# Whispering-gallery resonances of a disk from Airy asymptotics

A disk resonator guides light along the inside of its rim. This guide derives the resonant wavenumbers for a large azimuthal number $m$ and the first radial order:

$$
nkR = m + a\left(\frac m2\right)^{1/3} - \frac{P}{\sqrt{n^2-1}} + O(m^{-1/3}),
\qquad
P=\begin{cases} n & \text{for } E_z,\\ 1/n & \text{for } H_z.\end{cases}
$$

Here $-a$ is the first zero of the Airy function $\mathrm{Ai}$, with $a=$ 2.338. At each prompt marked **Predict**, cover the lines below it and write down your answer before you read on.

## Premises and conventions

1. The disk has radius $R$ and its axis along $z$. Its vertical structure is replaced by one real slab index $n>1$. Outside the disk the index is 1. The materials are nonmagnetic, and the fields depend on the polar coordinates $r,\varphi$ alone.
2. Fields vary as $e^{im\varphi-i\omega t}$ with integer $m\ge 1$. The vacuum wavenumber is $k=\omega/c=2\pi/\lambda$.
3. One polarisation has the electric component $E_z$ and the other has the magnetic component $H_z$. Either component is called $\psi$.
4. The index $n$ is held fixed while $m$ grows. The symbol $O(m^{-p})$ denotes a term bounded by a constant times $m^{-p}$ for large $m$.

To keep the axial coordinate out of the way, the letter $z$ from here on denotes the scaled wavenumber

$$
z=nkR,\qquad x=kR=\frac zn .
$$

The subscript in $E_z$ and $H_z$ still refers to the axis.

## Step 1: join the fields at the rim

In each region Maxwell's equations reduce to

$$
\psi''+\frac1r\psi'+\left(n_j^2k^2-\frac{m^2}{r^2}\right)\psi=0,
$$

with $n_j=n$ inside and $n_j=1$ outside. This is Bessel's equation. The field must be finite at the centre and outgoing at infinity, so

$$
\psi=A\,J_m(nkr)\ \ (r<R),\qquad \psi=B\,H_m(kr)\ \ (r>R),
$$

where $H_m=J_m+iY_m$ is the Hankel function that is outgoing for the time factor $e^{-i\omega t}$.

**Predict.** The component $\psi$ is tangential to the rim and therefore continuous. Which second quantity is continuous for each polarisation?

The second quantity is the tangential component along $\varphi$. The curl equations give

$$
H_\varphi=\frac{i}{\omega\mu_0}\,\partial_rE_z,\qquad
E_\varphi=\frac{1}{i\omega\varepsilon_0n_j^2}\,\partial_rH_z .
$$

Thus $\partial_rE_z$ is continuous in the first case, and $n_j^{-2}\partial_rH_z$ in the second. Divide each derivative condition by the continuity of $\psi$:

$$
E_z:\quad nk\frac{J_m'(z)}{J_m(z)}=k\frac{H_m'(x)}{H_m(x)},\qquad
H_z:\quad \frac{nk}{n^2}\frac{J_m'(z)}{J_m(z)}=k\frac{H_m'(x)}{H_m(x)} .
$$

Primes on Bessel functions denote derivatives with respect to the argument. Both cases have the form

$$
P\,\frac{J_m'(z)}{J_m(z)}=\frac{H_m'(x)}{H_m(x)},
$$

with $P=n$ for $E_z$ and $P=1/n$ for $H_z$. The polarisation enters through this factor.

## Step 2: evaluate the outside field

The resonances sought here have $z$ close to $m$, in the sense that $z=m+O(m^{1/3})$. Step 5 confirms that such roots exist. Then $x/m=1/n+O(m^{-2/3})$, which stays below 1.

**Predict.** Just outside the rim, does the field oscillate or decay with $r$? What is its logarithmic derivative to leading order?

Write $x=m/\cosh\theta$ with $\theta>0$. For large $m$ and $\theta$ in a closed bounded interval of positive numbers, Debye's expansions state

$$
Y_m(x)=-\frac{e^{m(\theta-\tanh\theta)}}{\sqrt{\tfrac12\pi m\tanh\theta}}\left[1+O(m^{-1})\right],
$$

$$
Y_m'(x)=\sqrt{\frac{\sinh2\theta}{\pi m}}\;e^{m(\theta-\tanh\theta)}\left[1+O(m^{-1})\right].
$$

In the ratio the exponentials cancel. The square roots combine to

$$
\sqrt{\frac{\sinh2\theta}{\pi m}}\sqrt{\frac{\pi m\tanh\theta}{2}}
=\sqrt{\sinh\theta\cosh\theta\tanh\theta}=\sinh\theta .
$$

Since $\sinh\theta=\sqrt{\cosh^2\theta-1}=\sqrt{m^2/x^2-1}$ and $m/x=n+O(m^{-2/3})$,

$$
g(x)\equiv\frac{Y_m'(x)}{Y_m(x)}=-\sqrt{n^2-1}+O(m^{-2/3}).
$$

The minus sign means decay away from the rim.

The joining condition contains $H_m$, not $Y_m$. The Wronskian $J_mY_m'-J_m'Y_m=2/(\pi x)$ gives their difference:

$$
\frac{H_m'}{H_m}-\frac{Y_m'}{Y_m}
=\frac{J_m'Y_m-J_mY_m'}{H_mY_m}
=-\frac{2}{\pi x\,H_mY_m}.
$$

For real $x$ we have $|H_m|\ge|Y_m|$. The difference is therefore at most $2/(\pi xY_m^2)$ in magnitude, which is exponentially small in $m$ because $\theta>\tanh\theta$. Accordingly, the resonance position is defined as the real root of

$$
P\,\frac{J_m'(z)}{J_m(z)}=g(z/n).
$$

This convention sets aside the radiative linewidth and keeps every term of the result that is expressed in powers of $m$.

## Step 3: find the Airy equation inside the rim

The right side of the joining condition is finite and negative. We next locate the first positive zero $z_0$ of $J_m$, because the root will turn out to lie at a bounded distance below it.

First, $z_0>m$. Bessel's equation can be written as

$$
\left(zJ_m'\right)'=\frac{m^2-z^2}{z}\,J_m .
$$

Near $z=0$ the function $J_m$ is positive and rising. While $z<m$ and $J_m>0$, the right side is positive, so $zJ_m'$ keeps growing. Hence $J_m$ is positive and rising throughout $0<z\le m$.

Now remove the first derivative with $u(z)=\sqrt z\,J_m(z)$:

$$
\frac{d^2u}{dz^2}+\left(1-\frac{m^2-\tfrac14}{z^2}\right)u=0 .
$$

The bracket changes sign close to $z=m$. Zoom in there by setting

$$
\beta=\left(\frac m2\right)^{1/3},\qquad z=m+\beta t .
$$

**Predict.** With this scale, what does the bracket become for fixed $t$ and large $m$?

Because $m=2\beta^3$, we have $z=m\left(1+t/(2\beta^2)\right)$. A Taylor expansion gives

$$
1-\frac{m^2}{z^2}=\frac{t}{\beta^2}+O(\beta^{-4}).
$$

The term with $\tfrac14$ contributes $O(m^{-2})$. Since $d^2/dt^2=\beta^2\,d^2/dz^2$, the equation becomes

$$
\frac{d^2u}{dt^2}+\left[t+O(m^{-2/3})\right]u=0 .
$$

The limiting equation $u''+tu=0$ has the solutions $\mathrm{Ai}(-t)$ and $\mathrm{Bi}(-t)$.

**Predict.** Which of the two belongs to a field that is finite at the centre?

Towards the centre, $t$ runs to large negative values. There $\mathrm{Bi}(-t)$ grows without bound, whereas $u$ is positive and falls towards the centre. The limit must therefore be a multiple of $\mathrm{Ai}(-t)$.

Olver's uniform expansion for Bessel functions of large order supplies the multiple and the error. For $t$ in a bounded interval,

$$
J_m(m+\beta t)=\frac{1}{\beta}\,\mathrm{Ai}(-t)+O(m^{-1}).
$$

## Step 4: locate the first zero

At a zero of $J_m$, multiply the last equation by $\beta$. Since $\beta=O(m^{1/3})$,

$$
\mathrm{Ai}(-t)=O(m^{-2/3}).
$$

The function $\mathrm{Ai}(-t)$ is positive for $0\le t<a$ and has a simple zero at $t=a$. We already know that $J_m$ has no zero up to $t=0$. The first zero is therefore at $t=a+O(m^{-2/3})$, and multiplication by $\beta$ gives

$$
z_0=m+a\left(\frac m2\right)^{1/3}+O(m^{-1/3}).
$$

If the field vanished at the rim, this would be the resonance. The actual field leaks a short way outside, which leads to the last correction.

## Step 5: shift the zero to the resonance

**Predict.** Leakage makes the disk look slightly larger to the field. Should the resonant $z$ lie above or below $z_0$?

To find the sign and the size, define

$$
h(z)=\frac{J_m(z)}{J_m'(z)} .
$$

The joining condition becomes $h(z)=P/g(z/n)$. By Step 2,

$$
\frac{P}{g}=-d+O(m^{-2/3}),\qquad d=\frac{P}{\sqrt{n^2-1}} .
$$

Differentiate $h$ and replace $J_m''$ by means of Bessel's equation:

$$
h'=1-\frac{J_mJ_m''}{J_m'^2}
=1+\frac hz+\left(1-\frac{m^2}{z^2}\right)h^2 .
$$

The zero $z_0$ is simple, so $h(z_0)=0$. Consider the interval $|z-z_0|\le2d$. Its length does not grow with $m$, and in it

$$
\frac1z=O(m^{-1}),\qquad 1-\frac{m^2}{z^2}=O(m^{-2/3}).
$$

As long as $|h|\le4d$, these bounds give $h'=1+O(m^{-2/3})$. Integration from $z_0$ yields

$$
h(z)=z-z_0+O(m^{-2/3}).
$$

For large $m$ this keeps $|h|$ below $4d$ across the whole interval, so the assumption on $|h|$ is consistent to the ends of the interval.

Now compare the two sides of $h=P/g$. At $z=z_0-2d$ the difference $h-P/g$ is $-d+O(m^{-2/3})$, which is negative for large $m$. At $z=z_0$ it is $d+O(m^{-2/3})$, which is positive. By continuity there is a root between these points. Inserting the two expansions gives

$$
z-z_0=-d+O(m^{-2/3}).
$$

The resonance lies below $z_0$. Its interior field has no zero for $0<r\le R$, which identifies the first radial order.

## Step 6: assemble and interpret

Insert $z_0$ from Step 4 and restore $z=nkR$:

$$
\boxed{\,nkR=m+a\left(\frac m2\right)^{1/3}-\frac{P}{\sqrt{n^2-1}}+O(m^{-1/3})\,}
$$

The error $O(m^{-1/3})$ comes from the position of the Bessel zero. It is larger in order than the error $O(m^{-2/3})$ of the shift.

Each term has a definite role:

- The term $m$ comes from the azimuthal phase: the factor $e^{im\varphi}$ goes through $m$ periods in one turn around the disk.
- The term with $a$ comes from the radial confinement between the rim and the turning point near $z=m$.
- The last term comes from the field outside the rim.

**Predict.** By what distance $\delta$ must the rim be moved outwards so that a field vanishing at the new rim has the same $k$, to the order derived?

Set $nk(R+\delta)=z_0$ and subtract $nkR=z_0-d$:

$$
\delta=\frac{d}{nk}=\frac{P}{nk\sqrt{n^2-1}} .
$$

For $E_z$ this is $1/(k\sqrt{n^2-1})$, the decay length of the outside field at the rim according to Step 2. For $H_z$ it is smaller by the factor $1/n^2$.

At equal $m$ and equal $n$, the two polarisations differ by

$$
(nkR)_{H_z}-(nkR)_{E_z}=\frac{n-1/n}{\sqrt{n^2-1}}+O(m^{-2/3})=\frac{\sqrt{n^2-1}}{n}+O(m^{-2/3}).
$$

The Bessel zero $z_0$ is common to both and cancels, so the error here is that of the shifts.

How closely does the boxed formula, without its remainder, follow the resonances at finite $m$? The plot shows $nkR-m$ from the formula and from the numerical root of the joining condition of Step 2, for an assumed index $n=$ 2.9 and with $m$ treated as a continuous variable. In both polarisations the root lies above the formula by a gap that narrows as $m$ grows, and the $H_z$ curves stay above the corresponding $E_z$ curves.

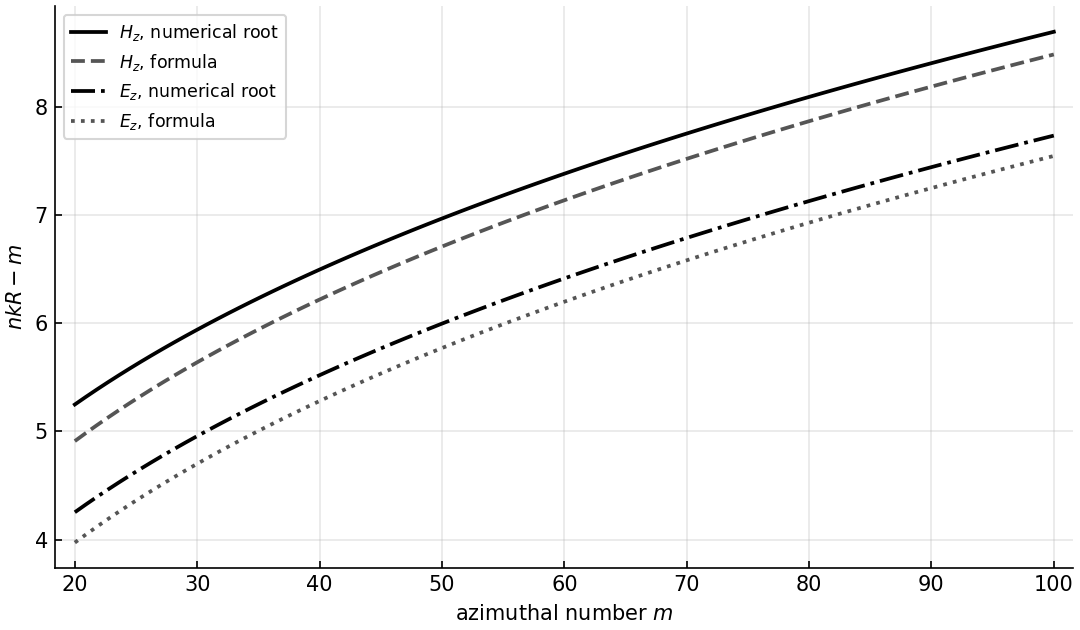

## Numerical illustration: a gallium arsenide disk

Take a disk of radius 3 μm operated near 1300 nm, in the $H_z$ polarisation. The gallium arsenide slab is represented by an assumed slab index $n=$ 2.9, held constant over the wavelengths below. The results are those of this model.

**Find the azimuthal number.** At the target wavelength,

$$
nkR=\frac{2\pi nR}{\lambda}
$$

equals 42.05. The correction $P/\sqrt{n^2-1}$ with $P=1/n$ equals 0.127. Treat $m$ as a continuous variable and solve the boxed formula without its remainder. The solution is $m=$ 36.05, and the nearest integer is $m=$ 36.

**Predict.** If $m$ goes up by one, does the resonant wavelength rise or fall?

The right side of the formula grows with $m$, so $k$ grows and the wavelength falls. For each $m$,

$$
\lambda_m=\frac{2\pi nR}{m+a(m/2)^{1/3}-1/\left(n\sqrt{n^2-1}\right)} .
$$

The table compares this with the numerical root of the joining condition of Step 2, which uses the full functions $J_m$ and $Y_m$.

| $m$ | $nkR$, formula | $\lambda_m$, formula (nm) | $\lambda_m$, numerical root (nm) |
|---|---|---|---|
| 35 | 40.94 | 1335.1 | 1325.8 |
| 36 | 42.00 | 1301.5 | 1292.7 |
| 37 | 43.06 | 1269.6 | 1261.3 |

In both wavelength columns the middle row lies closest to the target. There the numerical root has a value of $nkR$ that is larger than the formula's by 0.286. This is the remainder that the boxed result denotes by $O(m^{-1/3})$, and it makes the formula's wavelength longer by 8.8 nm.

Two further quantities follow for the middle row. At the wavelength of the numerical root, the equivalent outward displacement of the rim is $\delta=$ 8.99 nm. The replacement of $H_m'/H_m$ by $Y_m'/Y_m$ changes the right side of the joining condition by 2.4 × 10⁻²⁰ in magnitude.

For this model disk, the first-order $H_z$ resonance nearest 1300 nm therefore has $m=$ 36, with a wavelength of 1301.5 nm from the Airy formula and 1292.7 nm from the joining condition.